\section*{Wall width and the exchange-coupling torque in a balanced synthetic antiferromagnet}

A racetrack in a synthetic antiferromagnet stores each bit in two magnetic layers whose magnetisations point in opposite directions. The model stack has the form platinum / (Co/Ni/Co) / ruthenium / (Co/Ni/Co). A current in the platinum drives the two domain walls together, and the coupling through the ruthenium adds a torque that can carry them faster than the chiral exchange of a single layer allows. The usual speed formula treats the wall width as a constant. The same coupling that supplies the torque also squeezes the wall, so this assumption has a price, which is derived here.

\subsection*{Premises and conventions}

Each layer has thickness $t$, saturation magnetisation $M_s$, exchange stiffness $A$, damping $\alpha$ and effective perpendicular anisotropy $K$, which includes the demagnetising energy of a uniform film. The current and the wall motion are along $x$, and the film normal is $z$. The unit magnetisations are $\mathbf m_1$ and $\mathbf m_2$. The premises are:

\begin{itemize}
\item The coupling energy per area is $J\,\mathbf m_1\cdot\mathbf m_2$ with $J>0$, which favours antiparallel layers.
\item The chiral (Dzyaloshinskii--Moriya) energy density in each layer is $-D\,(m_z\partial_x m_x-m_x\partial_x m_z)$ with $D>0$.
\item The current exerts the same damping-like torque on both layers, described by the field $H_{SL}\,\mathbf m\times\hat{\mathbf y}$ with $H_{SL}>0$.
\item Pinning, applied fields, thermal noise and the stray fields of the walls are left out.
\item The two walls share one centre $q$, and each keeps a uniform in-plane angle.
\end{itemize}

In layer 1 the wall runs from up on the left to down on the right:
\begin{equation}
\mathbf m_1=\left(\frac{\cos\chi}{\cosh\xi},\ \frac{\sin\chi}{\cosh\xi},\ -\tanh\xi\right),\qquad \xi=\frac{x-q}{\Delta}.
\label{eq:profile}
\end{equation}
The length $\Delta$ is the wall width. At $\chi=0$ the wall centre points along the track. Layer 2 has $\mathbf m_2=(-m_{1x},\,m_{1y},\,-m_{1z})$, which is $\mathbf m_1$ turned by half a revolution about $y$. This turn leaves every energy term and the current-induced torque unchanged, so layer 2 obeys the same equations as layer 1. Both wall centres tilt towards $+y$ under current, and the coupling resists because it wants them antiparallel.

\subsection*{The speed formula and the place of the assumption}

With $\gamma_0=g\mu_0\mu_B/\hbar$, the Landau--Lifshitz--Gilbert equation can be written as a balance of fields perpendicular to $\mathbf m$:
\begin{equation}
\frac{1}{\gamma_0}\left(\mathbf m\times\dot{\mathbf m}+\alpha\dot{\mathbf m}\right)=
\left[-\frac{1}{\mu_0M_s}\frac{\delta w}{\delta\mathbf m}+H_{SL}\,\mathbf m\times\hat{\mathbf y}\right]_\perp ,
\label{eq:llg}
\end{equation}
where $w$ is the energy density. For any wall parameter $X$, multiplying by $\partial\mathbf m/\partial X$ and integrating over $x$ gives one equation of motion. In steady motion $\dot{\mathbf m}=v\,\partial\mathbf m/\partial q$.

\textbf{Position.} For $X=q$ the damping integral is $\int|\partial_q\mathbf m|^2dx=2/\Delta$, and the work of the current-induced field is $\pi H_{SL}\cos\chi$. The energy does not depend on the common position. Therefore
\begin{equation}
v=\frac{\pi}{2}\,\frac{\gamma_0\Delta H_{SL}\cos\chi}{\alpha}.
\label{eq:drive}
\end{equation}

\textbf{Angle.} For $X=\varphi_1$, the in-plane angle of layer 1, the gyroscopic integral is $-2v/\gamma_0$. The damping and the current contribute zero, so
\begin{equation}
v=\frac{\gamma_0}{2\mu_0M_s}\frac{\partial W}{\partial\varphi_1},
\label{eq:angle}
\end{equation}
where $W$ is the energy per cross-section area of the layer. The chiral term contributes $-\pi D\cos\varphi_1$ to $W$. The coupling, counted from its value in the domains, contributes
\begin{equation}
\frac{J}{t}\int(1+\mathbf m_1\cdot\mathbf m_2)\,dx=\frac{2\Delta J}{t}\left[1+\cos(\varphi_1-\varphi_2)\right].
\label{eq:coupling}
\end{equation}
Layer 2 is held fixed while $\varphi_1$ is varied. Afterwards $\varphi_1=\chi$ and $\varphi_2=\pi-\chi$ are inserted. With $H_D=D/(\mu_0M_s\Delta)$ and $H_J=J/(\mu_0M_st)$, the result is
\begin{equation}
v=\gamma_0\Delta\left[\frac{\pi}{2}H_D\sin\chi+H_J\sin2\chi\right].
\label{eq:speed}
\end{equation}

Equations \eqref{eq:drive} and \eqref{eq:speed} together fix $v$ and $\chi$ for a given current. A single layer has $H_J=0$, and its speed stays below the ceiling
\begin{equation}
v_D=\frac{\pi}{2}\gamma_0\Delta H_D=\frac{\pi\gamma_0D}{2\mu_0M_s}.
\label{eq:ceiling}
\end{equation}

So far $\Delta$ has been a symbol. The assumption enters when it is given the width of the wall at rest, $\Delta_0=\sqrt{A/K}$, at every current. In the chiral term this does no harm, because the product $\Delta H_D=D/(\mu_0M_s)$ does not contain the width. The coupling term $\Delta H_J\sin2\chi$ and the driving term in \eqref{eq:drive} do contain it.

\subsection*{The width as a free parameter}

Now let $X=\Delta$. The gyroscopic, damping and current-induced integrals all vanish: in the first the two vectors are perpendicular, and in the other two the integrand is odd about the wall centre. What remains is $\partial W/\partial\Delta=0$, taken at fixed $\chi$.

At rest the two wall centres are antiparallel, so the coupling energy in \eqref{eq:coupling} is zero for every width. A moving pair is tilted and pays $4\Delta J\sin^2\chi$ per unit length of wall along $y$. By symmetry half of this belongs to each layer. The energy per cross-section area of one layer is then
\begin{equation}
W_{\rm layer}=2\left(\frac{A}{\Delta}+K\Delta\right)-\pi D\cos\chi+\frac{2\Delta J}{t}\sin^2\chi .
\label{eq:energy}
\end{equation}
The last term acts as extra anisotropy of size $(J/t)\sin^2\chi$. Setting the derivative to zero gives
\begin{equation}
\Delta=\frac{\Delta_0}{\sqrt{1+\kappa\sin^2\chi}},\qquad \kappa=\frac{J}{Kt}.
\label{eq:width}
\end{equation}
The number $\kappa$ compares the coupling energy per area with the anisotropy energy per area of one layer. The fixed-width formula is the limit $\kappa\to0$ of the width factor, with $H_J$ kept.

\subsection*{First correction at a given current}

Three abbreviations make the algebra short. In them $H_D$ is evaluated at $\Delta_0$:
\begin{equation}
V=2\gamma_0\Delta_0H_J,\qquad \rho=\frac{\pi H_D}{4H_J},\qquad \eta=\frac{\pi H_{SL}}{4\alpha H_J}.
\label{eq:scales}
\end{equation}
The ceiling is $v_D=\rho V$, and $\eta$ measures the current. Write $s=\sin\chi$, $c=\cos\chi$ and $\lambda=\Delta/\Delta_0$. The two conditions become
\begin{equation}
\frac{v}{V}=\rho s+\lambda sc,\qquad \eta=\frac{\rho s}{\lambda c}+s .
\label{eq:scaled}
\end{equation}
The second relation rises steadily from zero to infinity as $\chi$ goes from $0$ to $\pi/2$, so each current has one steady angle in this interval.

To first order in $\kappa$, $\lambda=1-\tfrac12\kappa s^2$. The current is held fixed, so the change of $\eta$ must vanish:
\begin{equation}
\left(\frac{\rho}{c^2}+c\right)\delta\chi+\frac{\kappa\rho s^3}{2c}=0
\quad\Rightarrow\quad
\delta\chi=-\frac{\kappa\rho s^3c}{2(\rho+c^3)} .
\label{eq:dchi}
\end{equation}
The narrower wall tilts less. The speed changes through the angle and through the width:
\begin{equation}
\frac{\delta v}{V}=(\rho c+2c^2-1)\,\delta\chi-\frac{\kappa}{2}s^3c .
\label{eq:dv}
\end{equation}
Insert $\delta\chi$, use $\rho+c^3+\rho(\rho c+2c^2-1)=c(\rho+c)^2$, and divide by the fixed-width value $v_0/V=s(\rho+c)$. The result is
\begin{equation}
\frac{\delta v}{v_0}=-\frac{\kappa}{2}\,\sin^2\chi\cos^2\chi\;
\frac{\rho+\cos\chi}{\rho+\cos^3\chi},
\label{eq:main}
\end{equation}
with $\chi$ taken from the fixed-width solution. The correction is a loss of speed. It vanishes at weak current, where the walls are not tilted, and at strong current, where $\chi\to\pi/2$ and the coupling torque itself disappears.

\subsection*{First correction to the peak speed}

At fixed width the speed $V(\rho s+sc)$ has its maximum over current where $\rho c+2c^2-1=0$:
\begin{equation}
\cos\chi_*=\frac{\sqrt{\rho^2+8}-\rho}{4}.
\label{eq:peak}
\end{equation}
At this angle $\rho+c=s^2/c$, so the peak speed is $v_*=V\sin^3\chi_*/\cos\chi_*$. It lies above $v_D$, because the slope of $\rho s+sc$ at $\chi=\pi/2$ is $-1$: the speed approaches the ceiling from above as the current grows.

At the maximum a small change of angle has no first-order effect, and the width term in \eqref{eq:dv} is the whole correction. Dividing it by $v_*/V$ gives
\begin{equation}
\frac{\delta v_*}{v_*}=-\frac{\kappa}{2}\cos^2\chi_* .
\label{eq:peakloss}
\end{equation}
Since \eqref{eq:peak} gives $\cos^2\chi_*<1/2$ for every $\rho>0$, the first-order loss is smaller than $\kappa/4$.

This bound also holds for the full width formula \eqref{eq:width}. The function $(1+y)^{-1/2}$ lies above its tangent $1-y/2$ for $y>0$. At the angle $\chi_*$ the full speed is therefore higher than the first-order speed, and the full maximum is at least as high as the full speed at $\chi_*$.

\subsection*{Size in the model stack}

The following values are assumed for a stack of the stated kind, and the resulting numbers belong to this model. The magnetic layers have $M_s=$ 6 × 10⁵ A/m, $t=$ 1 nm, $K=$ 3 × 10⁵ J/m$^3$, $A=$ 10⁻¹¹ J/m, $\alpha=$ 0.1 and $g=$ 2. The chiral constant is $D=$ 2 × 10⁻⁴ J/m$^2$ and the coupling is $J=$ 10⁻⁴ J/m$^2$, both assumed as well.

These inputs give a rest width $\Delta_0$ of 5.77 nm, a coupling field $\mu_0H_J$ of 0.167 T and a chiral field $\mu_0H_D$ of 0.0577 T. The two controlling ratios are $\rho=$ 0.272 and $\kappa=$ 0.333. The single-layer ceiling is 92.1 m/s.

The table compares three drive levels. The first-order loss comes from \eqref{eq:main}. The full loss comes from solving \eqref{eq:scaled} with the width \eqref{eq:width} and no expansion.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\mu_0H_{SL}$ (T) & $\chi$ at fixed width & $v_0$ (m/s) & first-order loss (\%) & full loss (\%)\\
\hline
0.005 & 10.6$^\circ$ & 78.4 & 0.56 & 0.56\\
0.02 & 43.3$^\circ$ & 232 & 6.3 & 5.5\\
0.08 & 84.4$^\circ$ & 125 & 0.21 & 0.21\\
\hline
\end{tabular}
\end{center}

The middle drive gives both the highest speed of the three and the largest loss. The strongest drive gives a lower speed that is still above the ceiling.

The fixed-width speed is compared in the figure with the speed from the full width formula \eqref{eq:width}, as the drive field varies at the assumed layer parameters and the fixed coupling $J=$ 10⁻⁴ J/m$^2$. The two curves nearly coincide at weak and strong drive and separate around the peak, where the narrowing of the wall costs speed. Beyond the peak both fall towards the single-layer ceiling from above.

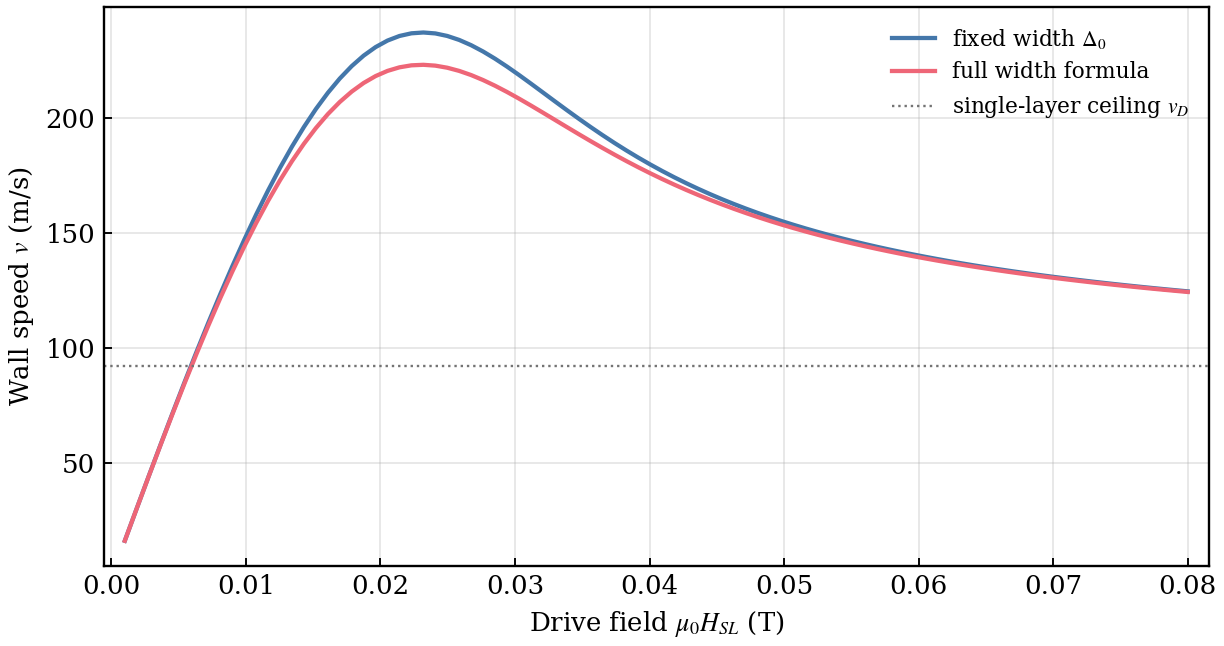

At fixed width the peak occurs at $\mu_0H_{SL}=$ 0.0232 T, with $\chi_*=$ 50.0$^\circ$ and $v_*=$ 237 m/s. Equation \eqref{eq:peakloss} lowers the peak by 6.9\%, to 221 m/s. Maximising the speed with the full width formula gives 223 m/s, a loss of 5.9\%. At this maximum the wall has narrowed from 5.77 nm to 5.30 nm.

\subsection*{Consequences for choosing the coupling}

The narrowing does not remove the advantage of the coupled stack. With the width \eqref{eq:width}, the slope of $v/V$ at $\chi=\pi/2$ is $-1/\sqrt{1+\kappa}$, which is still negative. The peak therefore remains above the single-layer ceiling for every $J>0$ within the model.

The return on stronger coupling does shrink. At a fixed angle the coupling part of the speed is proportional to $\kappa/\sqrt{1+\kappa\sin^2\chi}$ when $J$ is varied, and
\begin{equation}
\frac{d}{d\kappa}\,\frac{\kappa}{\sqrt{1+\kappa\sin^2\chi}}=
\frac{1+\tfrac12\kappa\sin^2\chi}{(1+\kappa\sin^2\chi)^{3/2}}>0 .
\label{eq:return}
\end{equation}
This part grows in proportion to $J$ while $\kappa\sin^2\chi\ll1$, and as $\sqrt J$ once $\kappa\sin^2\chi\gg1$. The fixed-width formula predicts linear growth throughout.

The bound $\kappa/4$ gives a direct check on whether the fixed-width formula is adequate for the peak speed. If the accepted fractional error is $\tau$, measured against the fixed-width peak, it is sufficient that
\begin{equation}
J\le4\tau Kt .
\label{eq:rule}
\end{equation}
For $\tau=$ 5\% and the assumed layers, this limit is 6.00 × 10⁻⁵ J/m$^2$. The assumed coupling exceeds it, so the bound does not certify the fixed-width formula for this stack, and the computed peak loss confirms that the error is larger than $\tau$. In that case \eqref{eq:width} should be used together with \eqref{eq:drive} and \eqref{eq:speed}, with $H_D$ evaluated at the same width $\Delta$.